# Appendix. Inhibitor density and radius inferred from steric shielding

## A.1 Forward model

The surface is a plane that carries immobile inhibitors, each a disc of effective radius $r_i$. Before desorption their centres form a homogeneous Poisson process of areal density $n_0$. They are thus placed independently, and inhibitor discs may overlap one another. During partial desorption each inhibitor survives, independently of the others, with probability $f$, which leaves the density $n=fn_0$.

A precursor is a disc of radius $r_p$. A position is accessible to its centre if the precursor there overlaps no inhibitor, that is, if no surviving inhibitor centre lies in the surrounding circle of area $A=\pi(r_i+r_p)^2$. Before desorption the number $k$ of centres in this circle has a Poisson distribution of mean $n_0A$, and all $k$ leave with probability $(1-f)^k$. The probability that a given position is accessible is therefore

$$
P=\sum_{k=0}^{\infty}e^{-n_0A}\frac{(n_0A)^k}{k!}(1-f)^k=e^{-fn_0A}=\exp\left[-\pi n(r_i+r_p)^2\right]. \tag{1}
$$

Averaged over positions, $P$ is also the mean accessible fraction of the area. It contains $f$ and $n_0$ through their product, so the unknowns are $n$ and $r_i$.

Three further premises connect $P$ to a measurement. Precursors arrive at uniformly distributed positions, independent of the inhibitors, and make one attempt to adsorb where they arrive. Their sticking probability is that of the bare surface at an accessible position and zero elsewhere. Rates are taken in the limit of zero precursor coverage. At equal flux and temperature, the initial adsorption rate on the inhibited surface divided by that on the bare surface then equals $P$.

## A.2 Data

Five model precursors of known radii $r_p=r_j$ probe identically prepared surfaces after partial desorption. The radii and rate ratios $P_j$ below are made for the exercise and rounded as data are.

| $j$ | $r_j$ (nm) | $P_j$ |
|---|---|---|
| 1 | 0.20 | 0.683 |
| 2 | 0.30 | 0.559 |
| 3 | 0.40 | 0.468 |
| 4 | 0.50 | 0.361 |
| 5 | 0.60 | 0.283 |

Each ratio is assigned an independent error of zero mean and relative standard deviation $\varepsilon$ = 0.02, rounding included. The radii are taken as free of error until Section A.5. All errors are propagated to first order, and ± denotes one standard deviation.

## A.3 Inversion

A single reading fixes the product $n(r_i+r_j)^2$ and cannot separate its factors. Different radii separate them, because Eq. (1) becomes a straight line under the transformation

$$
y\equiv\sqrt{-\ln P}=b\,(r_i+r_p),\qquad b=\sqrt{\pi n}. \tag{2}
$$

Differentiation gives $\delta y=-\delta P/(2yP)$. The point $y_j$ therefore has the standard deviation $\sigma_j=\varepsilon/(2y_j)$ and receives the weight $w_j=1/\sigma_j^2=4y_j^2/\varepsilon^2$. Define

$$
W=\sum_j w_j,\qquad \bar r=\frac{1}{W}\sum_j w_jr_j,\qquad D=\sum_j w_j(r_j-\bar r)^2,
$$

and write the fitted line as $\hat y(r)=\bar y+b\,(r-\bar r)$. Since $\sum_j w_j(r_j-\bar r)=0$, the two conditions for a minimum of $\chi^2=\sum_j w_j[y_j-\hat y(r_j)]^2$ decouple:

$$
\bar y=\frac{1}{W}\sum_j w_jy_j,\qquad b=\frac{1}{D}\sum_j w_j(r_j-\bar r)\,y_j. \tag{3}
$$

Comparison with Eq. (2) yields the parameters,

$$
n=\frac{b^2}{\pi},\qquad r_i=\bar R-\bar r,\qquad \bar R\equiv\frac{\bar y}{b}. \tag{4}
$$

The data give $\bar r$ = 0.455 nm, $\bar y$ = 0.946 and $b$ = 1.249 nm⁻¹, with the following residuals.

| $j$ | $y_j$ | $\sigma_j$ | $[y_j-\hat y(r_j)]/\sigma_j$ |
|---|---|---|---|
| 1 | 0.617 | 0.016 | -0.63 |
| 2 | 0.763 | 0.013 | 0.77 |
| 3 | 0.871 | 0.011 | -0.53 |
| 4 | 1.009 | 0.010 | 0.72 |
| 5 | 1.124 | 0.009 | -0.41 |

The minimum is $\chi^2$ = 1.9, below the expectation of 3 for five readings and two parameters. The readings are thus consistent with Eq. (1) at the stated error.

## A.4 Random errors

An error in a weight changes the fit through its product with a residual, which is of second order, so the weights count as constants. Equation (3) is then linear in the $y_j$, and with $w_j\sigma_j^2=1$,

$$
\operatorname{Var}\bar y=\frac1W,\qquad \operatorname{Var}b=\frac1D,\qquad \operatorname{Cov}(\bar y,b)=\frac{\sum_j w_j(r_j-\bar r)}{WD}=0. \tag{5}
$$

The differentials of Eq. (4) are

$$
\frac{\delta n}{n}=\frac{2\,\delta b}{b},\qquad \delta r_i=\frac{\delta\bar y-\bar R\,\delta b}{b}. \tag{6}
$$

Let $s=\sqrt{D/W}$ be the weighted spread of the precursor radii. Squaring and averaging Eq. (6) gives the standard deviations. Averaging the product of its two parts gives $\operatorname{Cov}(n,r_i)=-2n\bar R/(b^2D)$ and hence the correlation coefficient $\rho$:

$$
\frac{\sigma_n}{n}=\frac{2}{b\sqrt D},\qquad \sigma_{r_i}=\frac{\sqrt{s^2+\bar R^2}}{b\sqrt D},\qquad \rho=-\frac{\bar R}{\sqrt{s^2+\bar R^2}}. \tag{7}
$$

The inferred parameters of the model surface are

- density: $n$ = 0.496 ± 0.030 nm⁻²,
- radius: $r_i$ = 0.303 ± 0.023 nm,
- correlation: $\rho$ = -0.985.

The correlation is close to −1 because the spread $s$ = 0.132 nm is less than a fifth of $\bar R$ = 0.758 nm. A higher density of smaller inhibitors can therefore imitate a lower density of larger ones. Since $\sqrt D=s\sqrt W$, a wider spread of radii at fixed $b$, $W$ and $\bar R$ reduces both errors and the magnitude of the correlation.

The plot below shows the five readings $y_j$ and the fitted line against the precursor radius, with the limits $\hat y\pm\sigma_{\hat y}$, where $\sigma_{\hat y}^2=1/W+(r_p-\bar r)^2/D$ follows from Eq. (5) at $\varepsilon$ = 0.02. The slope gives the density, and the line, continued formally to negative radii, reaches zero at $r_p=-r_i$ = -0.303 nm. This intercept lies far from the readings, so a slightly steeper line through $(\bar r,\bar y)$ gives both a higher density and a smaller inhibitor radius.

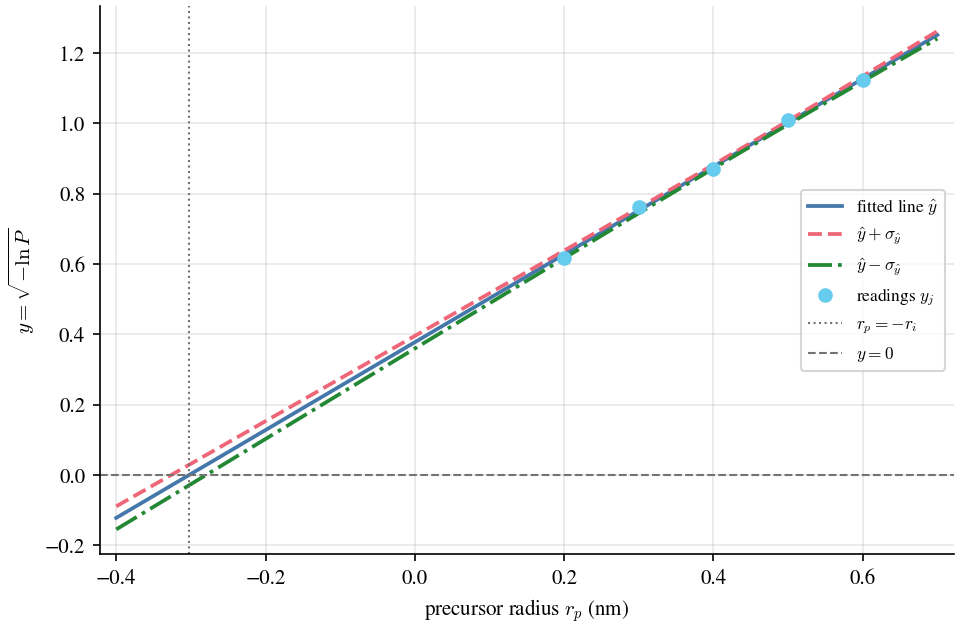

The readings were made from the assumed values $n$ = 0.5 nm⁻² and $r_i$ = 0.30 nm, with relative deviations smaller than $\varepsilon$. The inversion recovers both within one standard deviation.

## A.5 Errors shared by all readings

**Normalisation.** If the flux on the inhibited surface exceeds that on the bare one by a fraction $\eta$, every $P_j$ is multiplied by $1+\eta$. Then $\delta y_j=-\eta/(2y_j)$, and Eq. (3) gives

$$
\delta\bar y=-\frac{\eta}{2W}\sum_j\frac{w_j}{y_j},\qquad \delta b=-\frac{\eta}{2D}\sum_j\frac{w_j(r_j-\bar r)}{y_j}. \tag{8}
$$

By Eq. (6), an assumed $\eta$ = 0.02 raises the inferred density by 2.6 % and lowers the inferred radius by 0.019 nm, which is more than half of $\sigma_{r_i}$. The factor $\varepsilon^{-2}$ in the weights cancels in Eq. (8), so reducing the random error leaves these shifts unchanged.

**Precursor radii.** Suppose that the fit uses $r_j'=\lambda r_j+\Delta$, with a common scale factor $\lambda>0$ and a common offset $\Delta$. Equation (2) can be rewritten as $y_j=(b/\lambda)(\lambda r_i-\Delta+r_j')$, so the fit returns

$$
n'=\frac{n}{\lambda^2},\qquad r_i'=\lambda r_i-\Delta, \tag{9}
$$

with the same residuals. Neither error shows in $\chi^2$. An offset passes wholly into the inhibitor radius and leaves the density unchanged, so $r_i$ is defined relative to the convention chosen for the precursor radii.

## A.6 Density needed for blocking

Call a precursor blocked when $P\le P_*$, with the chosen threshold $P_*$ = 0.10. If Poisson placement and the radius $r_i$ are kept as the density varies, Eq. (1) requires a density of at least

$$
n_*=\frac{\ln(1/P_*)}{\pi(r_i+r_p)^2},\qquad \frac{\sigma_{n_*}}{n_*}=\frac{2\sigma_{r_i}}{r_i+r_p}. \tag{10}
$$

The factor $g=n_*/n$ by which the present density must rise depends on the data through the fitted line. Equations (2) and (5) give

$$
g=\frac{\ln(1/P_*)}{\hat y(r_p)^2},\qquad \frac{\sigma_g}{g}=\frac{2}{\hat y(r_p)}\sqrt{\frac1W+\frac{(r_p-\bar r)^2}{D}}. \tag{11}
$$

| $r_p$ (nm) | $n_*$ (nm⁻²) | $\sigma_{n_*}/n_*$ (%) | $g$ | $\sigma_g/g$ (%) |
|---|---|---|---|---|
| 0.20 | 2.90 | 9.3 | 5.84 | 3.5 |
| 0.40 | 1.48 | 6.6 | 2.99 | 1.2 |
| 0.60 | 0.90 | 5.2 | 1.81 | 1.3 |

In each row $g$ has a smaller relative error than $n_*$, because the anticorrelated errors of $n$ and $r_i$ partly cancel in the product $n(r_i+r_p)^2$. Since $n_*$ falls as $r_p$ grows, a bulkier precursor is blocked at a lower inhibitor density: the largest of the five needs a density lower by a factor of 3.2 than the smallest. Even for the largest, $g$ exceeds 1, so the partly desorbed model surface blocks none of the five at this threshold.